Position of the tensile maximum after island coalescence: response to growth conditions

Question

A model metal film grows on silicon nitride from parallel semicylindrical islands whose axes lie L = 30 nm apart. The island radius grows at the constant rate R = 0.1 nm/s, and the temperature is T₀ = 300 K. After the islands touch, the stress-thickness first rises, passes through a tensile maximum at the boundary height h_m, and then falls. How does h_m respond to each of the following changes, made one at a time from this reference state?

(a) The radial growth rate is raised to 0.15 nm/s, or to 0.2 nm/s.
(b) The island spacing is reduced to 20 nm, or widened to 40 nm.
(c) The tensile stress limit is doubled, or the compressive one is doubled, or both are.
(d) The temperature is raised to 320 K, or lowered to 290 K.

Two further questions concern the growth rate. Does the maximum come earlier or later in time at 0.15 nm/s? Which temperature restores the original h_m at 0.2 nm/s?

Premises and conventions

Tension counts as positive. The radius is r = Rt, with t measured from zero radius. The axes lie in the substrate plane, and the free surfaces remain circular arcs after contact. Neighbours touch at r = L/2, and from then on a grain boundary of height h stands between them.

The boundary grows in layers of height a. Each new layer starts at the tensile stress σ_T > 0. While it is the uppermost layer, atoms enter the boundary and its stress relaxes towards the compressive value σ_C < 0 at the rate k = βD/(aL). Here D is the surface diffusivity and β is a dimensionless coefficient. Once the next layer covers it, its stress stays fixed. The limit a → 0 is taken with the product ka held constant.

The stress σ of a layer is its average over one island period. The stress-thickness is the force per unit width F(h) = ∫₀ʰ σ(h′) dh′. Isolated islands and the material above the boundary's upper edge contribute nothing to F.

The model parameters are assumed: βD = 6 nm²/s at T₀, σ_T = 500 MPa and |σ_C| = 250 MPa. The temperature dependence is also assumed, in the form

βD(T) = βD(T₀) exp[−(Q/k_B)(1/T − 1/T₀)],

with an assumed effective energy Q = 0.3 eV. Each change leaves all parameters that it does not name at their reference values. In particular, σ_T, σ_C and βD do not depend on L or R, and the two stresses do not depend on T. The numerical results below are those of this model film.

The condition for the maximum

Geometry gives the speed of the boundary's upper edge. From h² = r² − L²/4 it follows that

v = dh/dt = Rr/h = R √(h² + L²/4) / h.

This speed is unbounded at first contact and decreases towards R as h grows.

The relaxation law dσ/dt = −k(σ − σ_C), started at σ_T, reduces the difference σ − σ_C by the factor exp(−kτ) during an exposure time τ. For a layer between h and h + a, the exposure time is the integral of dh′/v(h′) over that interval. As a → 0 at fixed ka, the product kτ tends to βD/(Lv). The stress left in the layer is therefore

σ(h) = σ_C + (σ_T − σ_C) exp[−βD/(Lv(h))].

Since dF/dh = σ(h), an interior maximum of F requires σ = 0. With s = σ_T/|σ_C|, this condition reads

(1 + s) exp[−βD/(Lv)] = 1,

and it is met at the speed

v₀ = βD / [L ln(1 + s)].

Setting v(h) = v₀ and squaring gives R²(h² + L²/4) = v₀²h². For R < v₀ the positive solution is

h_m = (L/2) R / √(v₀² − R²).

It is a maximum because v falls steadily with h, so that σ falls steadily too. The stress is tensile below h_m and compressive above it.

For R ≥ v₀ the speed v exceeds v₀ at every finite height. Every new layer then remains tensile, and F has no finite maximum. The two parts of this range differ in the limit of large h. For R > v₀, the layer stress tends to a positive constant and F grows without bound. For R = v₀, the layer stress decreases as 1/h², so F approaches a finite value from below.

One ratio collects the competition between growth and relaxation:

x = R/v₀ = R L ln(1 + s) / (βD).

In terms of x,

h_m = (L/2) x / √(1 − x²), for 0 < x < 1.

In the reference state v₀ = 0.182 nm/s and x = 0.549, which gives h_m = 9.86 nm. The stress-thickness at that point is F(h_m) = 1.82 N/m.

First answer: reasoning

The maximum marks the moment when the boundary has slowed to v₀. Any change that lowers v₀, or that keeps the boundary moving faster, postpones this moment to a greater height. The direction of each response follows from this.

(a) Faster radial growth raises v at every height. Each layer is covered sooner and keeps more of its tension. The maximum moves up, and it disappears once R reaches v₀.

(b) Wider spacing acts twice. It lengthens the geometrical scale L/2, and it slows the relaxation, because the rate k contains 1/L. Both effects move the maximum up. Narrower spacing moves it down for the same two reasons.

(c) A larger σ_T means that more tension must be removed before a layer reaches zero stress. The maximum moves up. A larger |σ_C| strengthens the drive towards compression and moves the maximum down. If both stresses grow by the same factor, the ratio s is unchanged. The position then stays fixed, while the stress-thickness is multiplied by that factor at every height.

(d) Warming increases βD and speeds up relaxation, so the maximum moves down. Cooling moves it up and can remove it.

The formula also bounds the size of the response before any number is inserted. Let a change multiply x by f while L stays fixed, with fx < 1. Then

h_m(new)/h_m(old) = f √[(1 − x²)/(1 − f²x²)].

For f > 1 the square root exceeds 1, so h_m grows by more than the factor f. For f < 1 the square root is below 1, so h_m shrinks to less than the fraction f. The response of the height is thus stronger than proportional in both directions.

If the spacing is multiplied by f, x is multiplied by f as well, and the prefactor L/2 supplies another factor f. Widening therefore raises h_m by more than f², and narrowing reduces it to less than the fraction f².

The stress limits enter through a logarithm, which weakens their effect on x. Doubling σ_T changes ln(1 + s) to ln(1 + 2s). Since (1 + s)² > 1 + 2s, this is less than twice the old logarithm. Doubling |σ_C| changes ln(1 + s) to ln(1 + s/2). Since (1 + s/2)² > 1 + s, this is more than half the old logarithm. In neither case does x change by a full factor of two.

Small changes

Logarithmic derivatives turn these arguments into sensitivities. From ln h_m = ln(L/2) + ln x − ½ ln(1 − x²), the derivative with respect to ln x at fixed L is

g = 1/(1 − x²).

The relative change of h_m per relative change of each parameter is then, to first order:

growth rate R: +g = 1.43
spacing L: 1 + g = 2.43
tensile limit σ_T: +g s/[(1 + s) ln(1 + s)] = 0.869
compressive magnitude |σ_C|: −g s/[(1 + s) ln(1 + s)] = −0.869
temperature T: −g Q/(k_B T) = −16.6

The values belong to the reference state. Temperature has the largest sensitivity in magnitude, followed by spacing, growth rate and the two stress limits. Expressed per kelvin, the linear estimate for warming is a change of −5.54 percent in h_m.

The factor g grows without bound as x approaches 1. A fixed relative change in R therefore displaces the maximum by a larger relative amount near the threshold than far below it. For the larger changes in the question, the full formula is used instead of these derivatives.

Second answer: calculation

(a) Growth rate

At R = 0.15 nm/s, v₀ is unchanged and x rises to 0.824. The maximum moves to h_m = 21.8 nm. The rate has grown by the factor 1.50, but the height has grown by the factor 2.21. This agrees with the predicted lower bound on the response.

At R = 0.2 nm/s, x = 1.10, which is greater than 1. There is no finite maximum. As h increases, v tends to R and the stress of new layers tends to

σ_∞ = σ_C + (σ_T − σ_C) exp[−βD/(LR)] = 25.9 MPa.

This limit is tensile, so the stress-thickness continues to rise.

The threshold lies at R = v₀ = 0.182 nm/s. The first increase in rate stays below it, and the second crosses it.

The boundary height h is varied in the plot of the stress-thickness F(h) for the three growth rates, with L = 30 nm, T₀ = 300 K, βD = 6 nm²/s, σ_T = 500 MPa and |σ_C| = 250 MPa held fixed. At R = 0.1 nm/s and 0.15 nm/s the curve passes through a maximum, which is higher and lies at a greater h for the faster rate. At R = 0.2 nm/s it rises over the whole range shown.

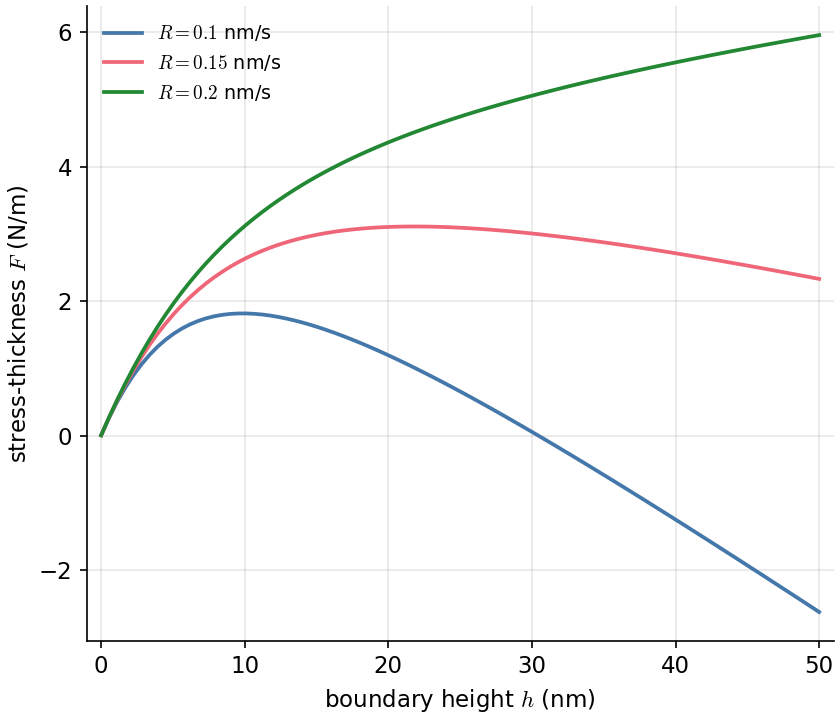

(b) Spacing

At L = 20 nm, the critical speed rises to v₀ = 0.273 nm/s and x falls to 0.366. The result is h_m = 3.94 nm, a fraction 0.399 of the reference height. The square of the spacing ratio is 0.444, and the calculated fraction lies below it as predicted.

At L = 40 nm, the critical speed falls to v₀ = 0.137 nm/s and x rises to 0.732. The result is h_m = 21.5 nm, which is 2.18 times the reference height. The geometrical prefactor supplies a factor 1.33. The increase in x/√(1 − x²) supplies the remaining factor 1.64.

The maximum disappears at the spacing for which x = 1:

L_c = βD/[R ln(1 + s)] = 54.6 nm.

At this spacing or any wider one, the given growth rate leaves every new layer tensile.

(c) Stress limits

With σ_T doubled to 1000 MPa, s changes from 2 to 4. The ratio x rises by the factor 1.46, which is less than two. The maximum moves up to h_m = 20.3 nm, or 2.06 times its reference value. The logarithm has weakened the change in x, and the factor 1/√(1 − x²) has then strengthened the response of h_m.

With |σ_C| doubled to 500 MPa instead, s becomes 1 and x falls to 0.347. The maximum moves down to h_m = 5.54 nm.

With both limits doubled, s and v₀ return to their reference values. The position is again h_m = 9.86 nm. The stress-thickness at the maximum rises from 1.82 N/m to 3.63 N/m. A common scale of the two stresses therefore affects the height of the peak in F but not its position.

(d) Temperature

Warming to 320 K multiplies βD by 2.07. Since x is inversely proportional to βD, it falls to 0.266. The maximum moves down to h_m = 4.14 nm, a fraction 0.420 of the reference height. The bound from the reasoning is 1/2.07 = 0.484, and the calculated fraction is smaller.

Cooling to 290 K multiplies βD by 0.670. The ratio x rises to 0.820, and the maximum moves up to h_m = 21.5 nm.

Further cooling removes the maximum when βD has fallen to the fraction x of its reference value, with x taken in the reference state. The assumed temperature law gives

1/T_c = 1/T₀ − (k_B/Q) ln x,

and hence T_c = 285.3 K. At T_c and below it, the model has no finite tensile maximum at the reference growth rate and spacing.

Height and time respond differently

A greater height at the maximum need not mean a later time. At the maximum v = v₀, and the geometrical relation v = Rr/h gives r_m = h_m/x. The time since zero radius is

t_m = r_m/R = L / [2v₀ x √(1 − x²)].

When R changes at fixed L and v₀, the time varies as 1/[x√(1 − x²)]. The square of the denominator is x²(1 − x²), which is greatest at x² = 1/2. The time therefore has a minimum at x = 1/√2. Below this value, faster growth brings the maximum forward. Above it, the additional height outweighs the greater speed and the maximum comes later.

The change from R = 0.1 nm/s to 0.15 nm/s crosses the minimum, since x passes from 0.549 to 0.824. The sign of the net change needs the two values: t_m is 179.5 s before the change and 176.5 s after it. The maximum comes earlier, although its boundary height has more than doubled.

Restoring the original position

At R = 0.2 nm/s the maximum is absent at T₀. To restore the reference h_m at unchanged spacing, x must return to its reference value, because x/√(1 − x²) increases steadily with x. The product βD must therefore increase by the same factor as R, which is 2. The required temperature follows from

1/T_r = 1/T₀ − (k_B/Q) ln(R_new/R_old),

which gives T_r = 319.1 K. At this temperature v₀ = 0.364 nm/s, and the maximum lies at h_m = 9.86 nm again.

The layer stress at every height is restored as well. It depends on R and βD through βD/(Lv), and v is proportional to R at a given h. Equal factors in R and βD cancel in this expression. The whole curve F(h) is therefore the same as in the reference state, while the time needed to reach each height is divided by 2.